# When can a silicate film split into layers? The thickness threshold for vertical spinodal waves

A hafnium silicate film inside its spinodal lowers its free energy by separating into Hf-rich and Si-rich regions. If the composition varies through the depth alone, the film becomes a stack of layers. With neutral surfaces that no atoms cross, such a vertical wave can grow if and only if the thickness $h$ satisfies

$$h>h_c=\pi\sqrt{\frac{2K}{|f''(c_0)|}},\qquad f''(c_0)<0 .$$

This threshold is half the marginal wavelength of the bulk material. It is derived below first from growth rates and then from an energy inequality.

## Model and conventions

Let $c$ be the mole fraction of HfO₂ in the pseudobinary $(\mathrm{HfO_2})_c(\mathrm{SiO_2})_{1-c}$. Nitrogen is treated as an immobile, uniform background that changes the function $f(c)$. The film occupies $0<z<h$ and has the free energy

$$F=\int\left[f(c)+K|\nabla c|^2\right]dV,\qquad K>0 .$$

Here $f$ is a free energy per volume. The gradient term carries no factor $1/2$, and this convention fixes the factor of two under the root.

Write $c=c_0+u$, with $c_0$ the uniform starting composition and $u$ a small perturbation. Inside the spinodal, define the positive number

$$A=-f''(c_0)=|f''(c_0)| .$$

**Conservation.** The total amount of HfO₂ is fixed, so the integral of $u$ over the film is zero. The linear term $f'(c_0)\int u\,dV$ therefore vanishes, and to second order

$$F-F_0=\int\left[K|\nabla u|^2-\tfrac{1}{2}Au^2\right]dV .$$

The gradient term opposes separation and the curvature term drives it.

**Neutral surfaces.** The surfaces add no composition-dependent energy. Varying $F$ leaves a surface term proportional to $K(\partial_z c)\,\delta c$. Since $\delta c$ is free at each surface, this term vanishes for every variation when

$$\partial_z u=0\quad\text{at } z=0,h .$$

**Transport.** The variable part of the exchange potential is, to first order,

$$\mu=-Au-2K\nabla^2u .$$

The flux is $\mathbf J=-M\nabla\mu$ with mobility $M>0$, and conservation gives $\partial_t u=\nabla\cdot(M\nabla\mu)$. Closed surfaces require $\partial_z\mu=0$ at $z=0,h$.

## Route 1: growth rates of the film's modes

Take $M$ uniform. The linear equation becomes

$$\partial_t u=M\nabla^2\left(-Au-2K\nabla^2u\right).$$

**Step 1: find the modes.** Try

$$u=a\,e^{\sigma t}\cos\left(\frac{n\pi z}{h}\right)\cos(kx),\qquad n=0,1,2,\dots$$

The first and third $z$-derivatives of the cosine vanish at both surfaces, so both boundary conditions hold. The cosines form a complete set on $0<z<h$, so every vertical perturbation is a sum of them.

**Step 2: obtain the growth rate.** The Laplacian multiplies the mode by $-q^2$, where

$$q^2=k^2+\left(\frac{n\pi}{h}\right)^2 .$$

Hence $\mu=(-A+2Kq^2)u$. A second Laplacian gives

$$\sigma=Mq^2\left(A-2Kq^2\right).$$

A mode grows when $0<q<q_c$, with

$$q_c=\sqrt{\frac{A}{2K}} .$$

In the bulk, the marginal wavelength is therefore

$$\lambda_c=\frac{2\pi}{q_c}=2\pi\sqrt{\frac{2K}{A}} .$$

**Step 3: select the vertical waves.** A purely vertical wave has $k=0$. The case $n=0$ would shift the mean composition and is forbidden by conservation. The permitted values are thus $q=n\pi/h$ with $n\ge1$, and mode $n$ grows if

$$\frac{n\pi}{h}<q_c\quad\Longleftrightarrow\quad h>n\pi\sqrt{\frac{2K}{A}} .$$

The condition is weakest for $n=1$, which gives

$$h_c=\pi\sqrt{\frac{2K}{A}}=\frac{\lambda_c}{2}.$$

The factor one half comes from the shape of this mode. It runs from a crest at one surface to a trough at the other, so the film holds half a wavelength. The result is a bilayer. The next mode, a symmetric sandwich, needs $h>\lambda_c$.

## Route 2: an energy inequality

This route uses neither a mode expansion nor a growth-rate formula. The mobility may vary with depth, $M=M(z)>0$. All perturbations here depend on $z$ and $t$ alone, and a prime denotes $\partial_z$.

**Step 1: measure the displaced material.** Define

$$w(z,t)=\int_0^z u(s,t)\,ds .$$

Then $w'=u$ and $w(0)=0$. Conservation gives $w(h)=0$. Integrating $\partial_tu=-J'$ from the closed surface at $z=0$ gives

$$\partial_t w=-J=M\mu' .$$

As a measure of the size of the perturbation, take

$$N=\frac{1}{2}\int_0^h\frac{w^2}{M}\,dz .$$

**Step 2: relate growth to energy.** Differentiate $N$, then integrate by parts, using $w=0$ and $u'=0$ at the surfaces:

$$\frac{dN}{dt}=\int_0^h w\mu'\,dz=-\int_0^h u\mu\,dz=\int_0^h\left(Au^2-2Ku'^2\right)dz .$$

With

$$Q=\int_0^h\left(2Ku'^2-Au^2\right)dz ,$$

this reads $dN/dt=-Q$. The second-order free-energy change per film area is half of $Q$. The perturbation therefore gains size exactly when its free-energy change is negative.

**Step 3: bound the gradient term.** Set $p=\pi/h$. Direct differentiation confirms

$$\left(w'-p\cot(pz)\,w\right)^2=w'^2-p^2w^2-\frac{d}{dz}\left[p\cot(pz)\,w^2\right].$$

Near each surface $w$ vanishes at least linearly, so $w^2$ vanishes at least quadratically while the cotangent diverges as an inverse distance. The bracket is therefore zero at both ends. The left side is not negative, so integration gives

$$\int_0^h w^2\,dz\le\frac{h^2}{\pi^2}\int_0^h w'^2\,dz .$$

Integration by parts and the Cauchy–Schwarz inequality then give

$$\int_0^h w'^2dz=-\int_0^h ww''dz\le\left(\int_0^h w^2dz\right)^{1/2}\left(\int_0^h w''^2dz\right)^{1/2}.$$

Insert the previous bound for $\int w^2\,dz$, divide by $(\int w'^2\,dz)^{1/2}$ for a nonzero perturbation, and square. Since $w'=u$ and $w''=u'$,

$$\int_0^h u'^2\,dz\ge\frac{\pi^2}{h^2}\int_0^h u^2\,dz .$$

**Step 4: exclude growth in thin films.** The bound gives

$$Q\ge\left(\frac{2K\pi^2}{h^2}-A\right)\int_0^h u^2\,dz .$$

If $h<h_c$, the bracket is positive. Then $Q>0$ for every nonzero vertical perturbation, and $N$ decreases. If $h=h_c$, then $Q\ge0$, and $N$ cannot increase.

**Step 5: prove growth in thicker films.** Start from $u=a\cos(\pi z/h)$ with $a\neq0$. Its initial value of $Q$ is

$$Q_0=\frac{ha^2}{2}\left(\frac{2K\pi^2}{h^2}-A\right),$$

which is negative for $h>h_c$. The sign of $Q$ cannot recover later, because

$$\frac{dQ}{dt}=2\int_0^h\mu\,\partial_tu\,dz=-2\int_0^h M\mu'^2\,dz\le0 .$$

Thus $Q(t)\le Q_0<0$, and $dN/dt=-Q$ gives

$$N(t)\ge N(0)+|Q_0|t .$$

The perturbation grows without bound within the linear equation. Steps 4 and 5 together give the same threshold,

$$h_c=\pi\sqrt{\frac{2K}{|f''(c_0)|}} .$$

## What each route assumes

Both routes assume:

- a uniform starting composition with $f''(c_0)<0$;
- a depth-independent curvature and a constant $K>0$;
- neutral, closed surfaces and a fixed thickness;
- conserved HfO₂ content and a small, smooth perturbation;
- no energy terms beyond $f(c)+K|\nabla c|^2$.

They differ in the following points.

| | Route 1 | Route 2 |
|---|---|---|
| Mobility | Uniform and positive | Positive, bounded away from zero, smooth in depth |
| Mathematical basis | Completeness of the cosine modes | Integration by parts and Cauchy–Schwarz |
| Information obtained | Threshold and the rate of each mode | Threshold for any such mobility profile |
| Perturbations treated | Vertical, lateral and mixed | Vertical |

Route 2 shows that a slow-diffusing zone in the film does not move the threshold, provided that the free-energy coefficients remain uniform. Such a zone changes the kinetics through $M(z)$, while the sign condition on $Q$ contains no mobility.

## A 3 nm nitrided film

Consider a model silicate film of thickness 3 nm before and after nitridation. The gradient coefficient is assumed to be 6 × 10⁻¹⁰ J/m in both states. The curvature magnitude $A$ is assumed to be 2 × 10⁹ J/m³ before nitridation and 10⁹ J/m³ after it. The results below belong to this model.

| Quantity | Before nitridation | After nitridation |
|---|---:|---:|
| Vertical threshold $h_c$ (nm) | 2.43 | 3.44 |
| Marginal bulk wavelength $\lambda_c$ (nm) | 4.87 | 6.88 |
| Vertical growth at 3 nm | Yes | No |

Before nitridation the thickness lies between $h_c$ and $\lambda_c$, so the bilayer mode is the single growing vertical mode. After nitridation the threshold exceeds the film thickness, and every vertical wave decays.

The same condition can be solved for the curvature. At fixed thickness, vertical growth requires

$$A>\frac{2\pi^2K}{h^2} .$$

For this film the limit is 1.32 × 10⁹ J/m³. The two assumed curvatures lie on opposite sides of it.

Which vertical waves can grow at a given curvature and thickness? The plot shows $h_c$ and $\lambda_c$ against $A$, with $K$ fixed at 6 × 10⁻¹⁰ J/m: below the lower curve no vertical wave grows, and between the curves only the bilayer mode does. At a thickness of 3 nm, the film lies between the curves before nitridation and below both after it.

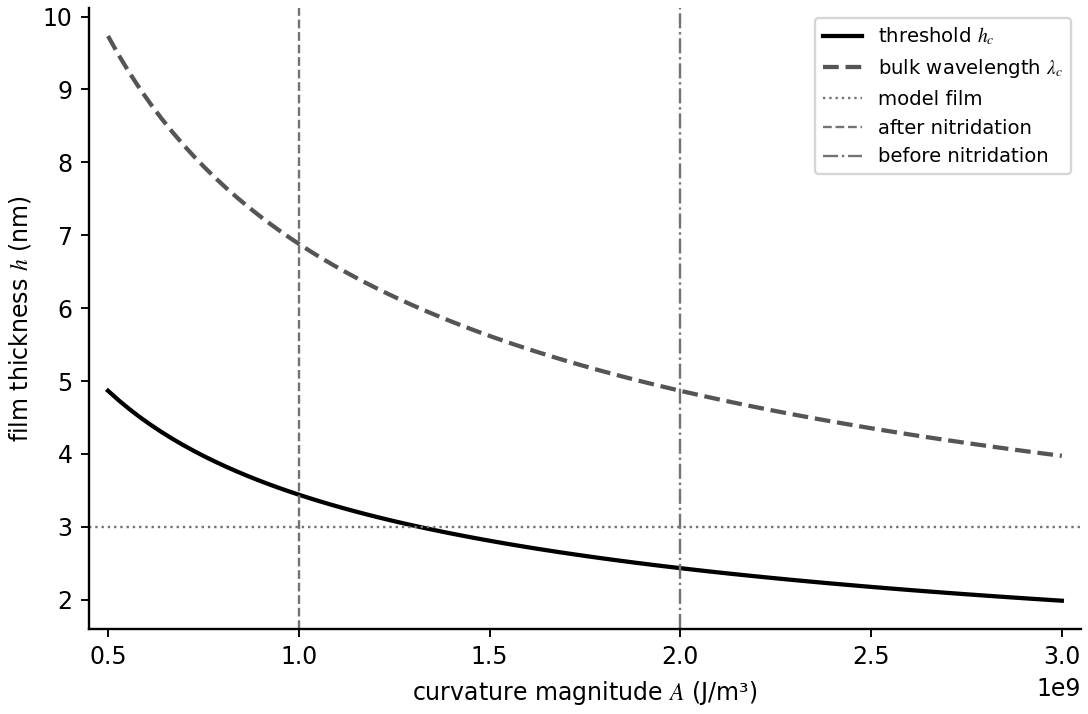

## Lateral decomposition remains possible

Stability against vertical waves does not make the film stable against all waves. Let the film be laterally unbounded with uniform mobility, and return to the growth rate of Route 1. For $h\le h_c$, every mode with $n\ge1$ has $q\ge q_c$ and cannot grow. Modes with $n=0$ are uniform through the depth and have $q=k$. They grow for

$$0<k<q_c ,$$

which means a lateral wavelength above $\lambda_c$. The nitrided film can therefore form Hf-rich and Si-rich regions side by side, each extending from the bottom surface to the top.

The fastest lateral wave follows from $d\sigma/d(k^2)=0$:

$$k_m^2=\frac{A}{4K},\qquad \lambda_m=\frac{2\pi}{k_m}=\sqrt{2}\,\lambda_c .$$

For the nitrided model film, $\lambda_m$ is 9.73 nm.

Before nitridation, vertical and lateral waves compete. With $s=(h_c/h)^2$, the rate of the bilayer mode divided by the fastest lateral rate is

$$\frac{\sigma_{\mathrm{vertical}}}{\sigma_{\mathrm{lateral,max}}}=4s(1-s) .$$

The mobility cancels. For the film before nitridation the ratio is 0.900, so the bilayer mode grows more slowly than the fastest lateral wave. Exceeding $h_c$ thus permits vertical layering but does not by itself make it the fastest form of decomposition.